\section*{The $l=2$ correction to the two-term expansion}

\textbf{Problem.} Electrons drift through a gas in a uniform electric field. Expand their velocity distribution in Legendre polynomials and find the coefficient $f_2$ when the expansion is truncated after $l=2$. Establish its order in the reduced field $E/N$ and relate it to the error of the two-term expansion. Evaluate that error for a model of argon process gas at $200$ Td.

\subsection*{1. Premises and conventions}

The electron has mass $m$ and charge $-e$, with $e>0$. The field has magnitude $E$. The $z$ axis points opposite to the field, so that the force on an electron is $+eE$ along $z$. We write $v$ for the speed, $u=mv^2/2$ for the kinetic energy and $\mu=v_z/v$ for the direction cosine. A prime denotes $d/du$.

\begin{enumerate}
\item[(P1)] The electrons obey the classical, non-relativistic Boltzmann equation and do not collide with one another. The field and the gas density $N$ are uniform and constant, and there is no magnetic field.
\item[(P2)] Collisions conserve the number of electrons. The distribution $f(u,\mu)$ is steady, uniform in space and symmetric about the $z$ axis.
\item[(P3)] The atoms are at rest. Elastic deflection through an angle $\chi$ has a differential cross section $I(u,\chi)$ that is independent of azimuth, and the deflection is treated at unchanged speed.
\item[(P4)] Inelastic collisions, of total cross section $\sigma_{\rm in}(u)$, re-emit the electron isotropically. All energy transfer to the gas, elastic recoil included, is described by an isotropic collision term $C_0[f_0]$ that acts on the angular mean $f_0$ of $f$.
\item[(P5)] The distribution and the cross sections are smooth for $u>0$, and the relaxation cross sections defined below are positive. The distribution is bounded as $u\to0$ and, with its derivatives, falls faster than any power of $u$ as $u\to\infty$.
\end{enumerate}

The Legendre expansion and its inverse are
\begin{equation}
f(u,\mu)=\sum_{l=0}^{\infty}f_l(u)P_l(\mu),\qquad
f_l=\frac{2l+1}{2}\int_{-1}^{1}fP_l\,d\mu .
\label{eq:exp}
\end{equation}
The volume element of velocity space is proportional to $u^{1/2}\,du\,d\mu$. We normalise by $\int_0^\infty u^{1/2}f_0\,du=1$. By orthogonality, the mean of a function $h(u)P_l(\mu)$ is then
\begin{equation}
\langle hP_l\rangle=\frac{1}{2l+1}\int_0^\infty u^{1/2}h\,f_l\,du .
\label{eq:mean}
\end{equation}

\subsection*{2. The kinetic equation in energy and angle}

By (P1) and (P2) the time and space derivatives vanish, and the Boltzmann equation reads $(eE/m)\,\partial f/\partial v_z=C[f]$. At fixed transverse velocity,
\begin{equation}
\frac{\partial u}{\partial v_z}=mv\mu,\qquad
\frac{\partial\mu}{\partial v_z}=\frac{1-\mu^2}{v}.
\end{equation}
The chain rule, together with $1/(mv)=v/(2u)$, gives
\begin{equation}
eEv\left[\mu\frac{\partial f}{\partial u}+\frac{1-\mu^2}{2u}\frac{\partial f}{\partial\mu}\right]=C[f].
\label{eq:boltz}
\end{equation}

\subsection*{3. The collision term}

Elastic collisions remove electrons from the direction $\mu$ and supply them from other directions $\tilde\mu$ at the same speed. Inelastic collisions remove electrons at the rate $Nv\sigma_{\rm in}f$. The isotropic part of this loss and the whole of the isotropic gain belong to $C_0$. Hence (P3) and (P4) give
\begin{equation}
C[f]=Nv\int I(u,\chi)\,[f(u,\tilde\mu)-f(u,\mu)]\,d\Omega
-Nv\sigma_{\rm in}(f-f_0)+C_0[f_0],
\label{eq:coll}
\end{equation}
where $d\Omega=\sin\chi\,d\chi\,d\varphi$, the azimuth $\varphi$ is measured about the direction of the velocity, and
$\tilde\mu=\mu\cos\chi+\sqrt{1-\mu^2}\,\sin\chi\cos\varphi$.
The addition theorem for Legendre polynomials gives
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}P_l(\tilde\mu)\,d\varphi=P_l(\mu)\,P_l(\cos\chi).
\end{equation}
Inserting \eqref{eq:exp} in \eqref{eq:coll} therefore leaves different $l$ uncoupled:
\begin{equation}
C[f]=C_0[f_0]-Nv\sum_{l\ge1}\sigma_l f_lP_l(\mu),
\label{eq:diag}
\end{equation}
with the relaxation cross sections
\begin{equation}
\sigma_l(u)=2\pi\int_0^\pi[1-P_l(\cos\chi)]\,I(u,\chi)\sin\chi\,d\chi+\sigma_{\rm in}(u).
\label{eq:sigma}
\end{equation}
The weight for $l=1$ is $1-\cos\chi$, so $\sigma_1$ is the momentum-transfer cross section. The weight for $l=2$ is $\tfrac32\sin^2\chi$. For isotropic scattering the integral of $P_l$ vanishes, and every $\sigma_l$ with $l\ge1$ equals the total cross section.

\subsection*{4. The hierarchy}

The field term is reduced with the two recurrences
\begin{align}
\mu P_j&=\frac{(j+1)P_{j+1}+jP_{j-1}}{2j+1},\\
(1-\mu^2)\frac{dP_j}{d\mu}&=\frac{j(j+1)}{2j+1}\,(P_{j-1}-P_{j+1}).
\end{align}
They show that the term $f_jP_j$ contributes to the square bracket of \eqref{eq:boltz} the amount
\begin{equation}
\frac{j+1}{2j+1}\left(f_j'-\frac{j}{2u}f_j\right)P_{j+1}
+\frac{j}{2j+1}\left(f_j'+\frac{j+1}{2u}f_j\right)P_{j-1}.
\end{equation}
The coefficient of $P_l$ thus receives the first part from $j=l-1$ and the second part from $j=l+1$. Each round bracket is a single derivative, because $f_j'+pf_j/u=u^{-p}(u^pf_j)'$ for any constant $p$. Define
\begin{equation}
\lambda_l(u)=\frac{eE}{N\sigma_l(u)},
\end{equation}
the work done by the force over the relaxation length $1/(N\sigma_l)$. Equate the coefficients of $P_l$ in \eqref{eq:boltz} and \eqref{eq:diag} and divide by $-Nv\sigma_l$. For $l\ge1$ this gives
\begin{equation}
\begin{split}
f_l=-\lambda_l\Big[&\frac{l}{2l-1}\,u^{(l-1)/2}\big(u^{-(l-1)/2}f_{l-1}\big)'\\
&+\frac{l+1}{2l+3}\,u^{-(l+2)/2}\big(u^{(l+2)/2}f_{l+1}\big)'\Big].
\end{split}
\label{eq:hier}
\end{equation}
The coefficient of $P_0$ comes from $j=1$ and is balanced by $C_0$. The first three equations, still without truncation, are
\begin{align}
\frac{eEv}{3u}\,(uf_1)'&=C_0[f_0],\label{eq:l0}\\
f_1&=-\lambda_1\left[f_0'+\frac25\,u^{-3/2}\big(u^{3/2}f_2\big)'\right],\label{eq:l1}\\
f_2&=-\lambda_2\left[\frac23\,u^{1/2}\big(u^{-1/2}f_1\big)'+\frac37\,u^{-2}\big(u^2f_3\big)'\right].\label{eq:l2}
\end{align}

\subsection*{5. Truncation}

Truncation after $l=L$ means setting $f_l=0$ for $l>L$ and keeping the equations with $l\le L$. The two-term expansion is $L=1$. It consists of \eqref{eq:l0} and
\begin{equation}
f_1=-\lambda_1f_0'.
\label{eq:two}
\end{equation}
For $L=2$, equations \eqref{eq:l0} and \eqref{eq:l1} are kept whole, and the term in $f_3$ is removed from \eqref{eq:l2}. What remains is the required result:
\begin{equation}
\boxed{\,f_2=-\frac23\,\frac{eE}{N\sigma_2}\,u^{1/2}\,\frac{d}{du}\big(u^{-1/2}f_1\big)\,}
\label{eq:result}
\end{equation}
It holds under (P1)--(P5) with the closure $f_l=0$ for $l\ge3$. Equations \eqref{eq:l0}, \eqref{eq:l1} and \eqref{eq:result} form a closed system for $f_0$, $f_1$ and $f_2$.

\subsection*{6. Order in $E/N$ at fixed $f_0$}

Regard $f_0$ as a given function and solve \eqref{eq:hier} as a formal power series in $E/N$. Let $f_l^{(k)}$ be the part of $f_l$ of order $k$. At order zero the distribution is $f_0$. Every $\lambda_l$ is proportional to $E/N$, so \eqref{eq:hier} builds $f_l^{(k)}$ from $f_{l-1}^{(k-1)}$ and $f_{l+1}^{(k-1)}$. Each power of the field therefore changes $l$ by one. By induction on $k$, the term $f_l^{(k)}$ vanishes unless $k\ge l$ and $k-l$ is even.

The first three orders that enter $f_1$ and $f_2$ are
\begin{align}
f_1^{(1)}&=-\lambda_1f_0',\\
f_2^{(2)}&=\frac23\left(\frac{eE}{N}\right)^2\frac{u^{1/2}}{\sigma_2}
\left(\frac{f_0'}{u^{1/2}\sigma_1}\right)',\label{eq:f22}\\
f_1^{(3)}&=-\frac25\,\lambda_1u^{-3/2}\big(u^{3/2}f_2^{(2)}\big)'.\label{eq:f13}
\end{align}
Thus $f_2$ is of second order in $E/N$ at fixed $f_0$. The omitted coefficient $f_3$ starts at third order. Through \eqref{eq:l2} it changes $f_2$ at fourth order, and through \eqref{eq:l1} it changes $f_1$ at fifth order. Consequently \eqref{eq:f22} and \eqref{eq:f13} are the same for every truncation with $L\ge2$: they are the leading multi-term corrections.

The size of the second-order term depends on energy. For constant cross sections and a prescribed $f_0\propto e^{-u/\Theta}$, equation \eqref{eq:f22} gives
\begin{equation}
\frac{f_2^{(2)}}{f_0}=\frac{2\lambda_1\lambda_2}{3\Theta^2}\left(1+\frac{\Theta}{2u}\right).
\end{equation}
In that case a small ratio requires both $\lambda_1\lambda_2\ll\Theta^2$ and $\lambda_1\lambda_2\ll u\Theta$, and the second condition is violated as $u\to0$.

\subsection*{7. How $f_2$ measures the two-term error}

Equations \eqref{eq:l0} and \eqref{eq:l1} contain no coefficient beyond $f_2$. Everything that the two-term expansion omits therefore reaches $f_0$ and $f_1$ through the single term in $f_2$ in \eqref{eq:l1}. Where $f_0'\ne0$, the leading relative correction to \eqref{eq:two} is
\begin{equation}
\varepsilon(u)=\frac{f_1^{(3)}}{f_1^{(1)}}
=\frac25\,\frac{\big(u^{3/2}f_2^{(2)}\big)'}{u^{3/2}f_0'},
\label{eq:eps}
\end{equation}
which is of second order in $E/N$ at fixed $f_0$. The error is set by the derivative of $u^{3/2}f_2$, and so it can vanish at an energy where $f_2$ does not.

The drift velocity follows from \eqref{eq:mean} as $W=\langle v\mu\rangle=\frac13\sqrt{2/m}\int_0^\infty uf_1\,du$. Insert \eqref{eq:l1} and integrate the term in $f_2$ by parts. Provided that $u\lambda_1f_2$ vanishes at both ends,
\begin{equation}
W=\sqrt{\frac2m}\left[-\frac13\int_0^\infty u\lambda_1f_0'\,du
+\frac{2}{15}\int_0^\infty u^{3/2}f_2\,\big(u^{-1/2}\lambda_1\big)'\,du\right].
\label{eq:drift}
\end{equation}
The first integral is the two-term expression, and the second is its correction at the same $f_0$. Since $f_1$ enters \eqref{eq:l0}, a self-consistent solution also changes $f_0$. Finding that change requires a specific $C_0$.

\subsection*{8. A model gas solved self-consistently}

Assume that the relaxation frequencies $\nu_l=Nv\sigma_l$ are independent of energy. Set $\sigma_{\rm in}=0$, and represent all energy transfer to the gas as a continuous loss at the rate $\kappa\nu_1u$ per electron, with constant $\kappa$. The collisional flux along the energy axis is then $-\kappa\nu_1u^{3/2}f_0$, and number conservation gives
\begin{equation}
C_0[f_0]=\kappa\nu_1u^{-1/2}\big(u^{3/2}f_0\big)'.
\end{equation}
Introduce a speed $w$, an energy $T$ and two pure numbers:
\begin{equation}
w=\frac{eE}{m\nu_1},\qquad T=\frac{2mw^2}{3\kappa},\qquad
\rho=\frac{\nu_1}{\nu_2},\qquad c=\frac45\,\rho\kappa .
\label{eq:par}
\end{equation}
In these terms $\lambda_1=mvw$, $\lambda_2=\rho\lambda_1$ and $\lambda_1^2=3\kappa Tu$. Because $u^{-1/2}\lambda_1$ is constant, the second integral in \eqref{eq:drift} vanishes. The first, integrated by parts with the normalisation, gives $W=w$.

\paragraph{Energy balance.} After multiplication by $u^{1/2}$, both sides of \eqref{eq:l0} are derivatives, since $v/u^{1/2}$ is constant. The constant of integration is zero by (P5), so $eEvf_1/3=\kappa\nu_1uf_0$, or
\begin{equation}
f_1=\frac{\lambda_1}{T}\,f_0 .
\label{eq:flux}
\end{equation}
This relation holds for every $L\ge1$.

\paragraph{Two terms.} Put $y=u/T$ and $f_0=T^{-3/2}g(y)$. Equations \eqref{eq:two} and \eqref{eq:flux} give $f_0'=-f_0/T$, whose normalised solution is the Maxwellian $g_0=(2/\sqrt\pi)\,e^{-y}$. With this $f_0$, equations \eqref{eq:flux}, \eqref{eq:f22} and \eqref{eq:eps} yield
\begin{equation}
\frac{f_1}{f_0}=\sqrt{3\kappa y},\qquad
\frac{f_2^{(2)}}{f_0}=2\rho\kappa y,\qquad
\varepsilon=c\left(y-\frac52\right).
\label{eq:ratios}
\end{equation}
At fixed $y$ these ratios do not depend on $E/N$, because $T$ itself grows as $(E/N)^2$. The condition of fixed $f_0$ in Section 6 is therefore essential.

\paragraph{Three terms.} Inserting \eqref{eq:flux} in \eqref{eq:result} gives
\begin{equation}
f_2=-\frac23\,\frac{\rho\lambda_1^2}{T}\,f_0'=-2\rho\kappa\,uf_0'.
\label{eq:f2model}
\end{equation}
With \eqref{eq:flux} and \eqref{eq:f2model}, equation \eqref{eq:l1} becomes
\begin{equation}
g+\frac{dg}{dy}=c\,y^{-3/2}\frac{d}{dy}\left(y^{5/2}\frac{dg}{dy}\right).
\label{eq:ode}
\end{equation}
Write $g=g_0(1+c\psi)$ and keep the first order in $c$. This leaves $d\psi/dy=y-\tfrac52$. The normalisation requires the Maxwellian mean of $\psi$ to vanish, and the Maxwellian means of $y$ and $y^2$ are $3/2$ and $15/4$. These fix the constant of integration, and the relative change of $f_0$ is
\begin{equation}
\delta_1=c\psi=\frac c2\left(y^2-5y+\frac{15}{4}\right).
\label{eq:d1}
\end{equation}
At fixed $y$ and fixed ratios of the $\nu_l$, each $\lambda_l/T$ is of order $\kappa^{1/2}$. By the counting of Section 6, $f_3$ would add a term of order $\kappa^2$ to \eqref{eq:ode}, so it leaves \eqref{eq:d1} unchanged.

Equation \eqref{eq:ode} can also be solved in closed form. Take $0<c<2/3$ and put $n=1/c-3/2$ and $\xi=2\sqrt{y/c}$. The equation becomes
\begin{equation}
\frac{d^2g}{d\xi^2}+\frac{1-2n}{\xi}\frac{dg}{d\xi}-g=0,
\end{equation}
so $\xi^{-n}g$ obeys the modified Bessel equation of order $n$. The decaying solution is $g\propto\xi^nK_n(\xi)$. The integral $\int_0^\infty\xi^{n+2}K_n\,d\xi=2^{n+1}\Gamma(3/2)\,\Gamma(n+3/2)$ normalises it:
\begin{equation}
g=\frac{4\,(y/c)^{n/2}}{\sqrt\pi\,c^{3/2}\,\Gamma(1/c)}\,K_n\!\left(2\sqrt{y/c}\right),
\qquad \delta=\frac{g}{g_0}-1 .
\label{eq:bessel}
\end{equation}
With the integral representations of $K_n$ and $\Gamma$, the same solution reads
\begin{equation}
g=\frac{2}{\sqrt\pi}\,
\frac{\int_0^\infty t^{n-1}e^{-t/c-y/t}\,dt}{\int_0^\infty t^{1/c-1}e^{-t/c}\,dt}.
\end{equation}

\paragraph{Moments without truncation.} Multiply the full equation \eqref{eq:l2} by $u^{3/2}$ and integrate over $u$. Since $u^{-1/2}\lambda_2$ is constant, the term in $f_3$ is the derivative of a multiple of $u^2f_3$ and integrates to zero by (P5). The other term is the right side of \eqref{eq:f2model}, so
\begin{equation}
\int_0^\infty u^{3/2}f_2\,du=-2\rho\kappa\int_0^\infty u^{5/2}f_0'\,du=5\rho\kappa\langle u\rangle .
\label{eq:aniso}
\end{equation}
By \eqref{eq:mean}, this states that $\langle uP_2\rangle=\rho\kappa\langle u\rangle$. Next, \eqref{eq:l1} and \eqref{eq:flux} combine to
\begin{equation}
\frac{f_0}{T}+f_0'+\frac25\,u^{-3/2}\big(u^{3/2}f_2\big)'=0 .
\end{equation}
Integration with the weight $u^{3/2}$ removes the term in $f_2$ and gives $\langle u\rangle=3T/2$. Integration with the weight $u^{5/2}$, using \eqref{eq:aniso}, gives $\langle u^2\rangle/T=(5/2+2\rho\kappa)\langle u\rangle$. Hence
\begin{equation}
\langle u^2\rangle=\frac{15}{4}\,T^2(1+c),\qquad
c=\frac45\,\frac{\langle uP_2\rangle}{\langle u\rangle}.
\label{eq:second}
\end{equation}
In this model the two-term expansion reproduces the drift velocity and the mean energy of the untruncated hierarchy. Its value $15T^2/4$ for $\langle u^2\rangle$ must be multiplied by $1+c$, where $c$ is fixed by a moment of $f_2$. Truncation after $l=2$ recovers this factor in full.

\subsection*{9. Numerical illustration}

Let the model gas stand for argon process gas at $E/N=200$ Td, where $1\ \mathrm{Td}=10^{-21}\ \mathrm{V\,m^2}$. We assume the angular law $I=\sigma_t(1+\cos\chi)/(4\pi)$, a constant rate coefficient $k_t=v\sigma_t=3.0 \times 10^{-13}\ \mathrm{m^3/s}$, and a loss fraction $\kappa=0.025$. All three are assumed, and the results below are those of the model and not properties of argon.

Equation \eqref{eq:sigma} gives $\sigma_1=\tfrac23\sigma_t$ and $\sigma_2=\sigma_t$, so that $\rho=2/3$ and $\nu_1=\tfrac23Nk_t$. From \eqref{eq:par},
\begin{align}
W=w&=1.76 \times 10^{5}\ \mathrm{m/s}, & T&=4.69\ \mathrm{eV},\\
\langle u\rangle&=7.04\ \mathrm{eV}, & c&=0.0133.
\end{align}
The table lists the ratios \eqref{eq:ratios}, the first-order change \eqref{eq:d1} of $f_0$, and the change \eqref{eq:bessel} given by the closed three-term solution.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$y$ & $u$ (eV) & $f_1/f_0$ & $f_2^{(2)}/f_0$ & $\varepsilon$ (\%) & $\delta_1$ (\%) & $\delta$ (\%)\\
\hline
$3/2$ & $7.04$ & $0.335$ & $0.0500$ & $-1.33$ & $-1.00$ & $-1.01$\\
$5$ & $23.5$ & $0.612$ & $0.167$ & $3.33$ & $2.50$ & $2.41$\\
$8$ & $37.5$ & $0.775$ & $0.267$ & $7.33$ & $18.50$ & $18.13$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:second}, the mean square energy exceeds its two-term value by $1.33$\,\%, while $W$ and $\langle u\rangle$ are unchanged. The $l=2$ term lowers $f_0$ at the mean energy and raises it at the two higher energies. At $u=37.5$ eV the three-term $f_0$ exceeds the two-term one by $18.1$\,\%, more than ten times the relative correction to $\langle u^2\rangle$.

The two-term error is small near the mean energy and grows in the tail, as the plot of $\delta$, $\delta_1$ and $\varepsilon$ against $u$ shows for $E/N=200$ Td and $c=0.0133$. The parabola $\delta_1$ follows the three-term result $\delta$ closely and is negative only between $4.31$ and $19.1$ eV. The correction $\varepsilon$ to $f_1$ at fixed $f_0$ rises only linearly and changes sign at $u=5T/2=11.7$ eV.

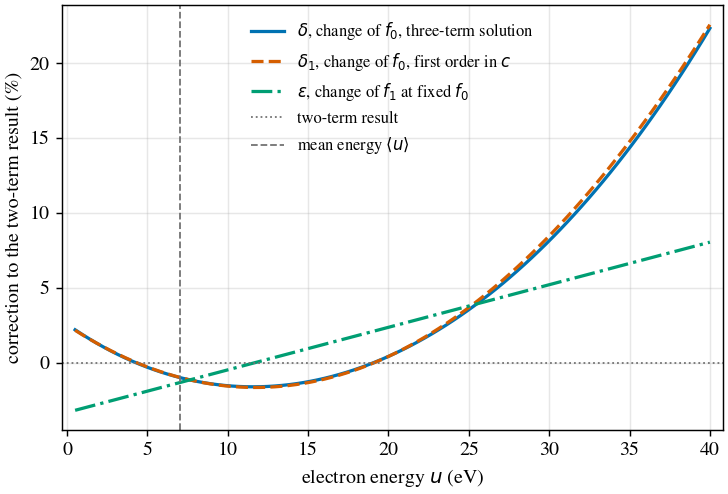

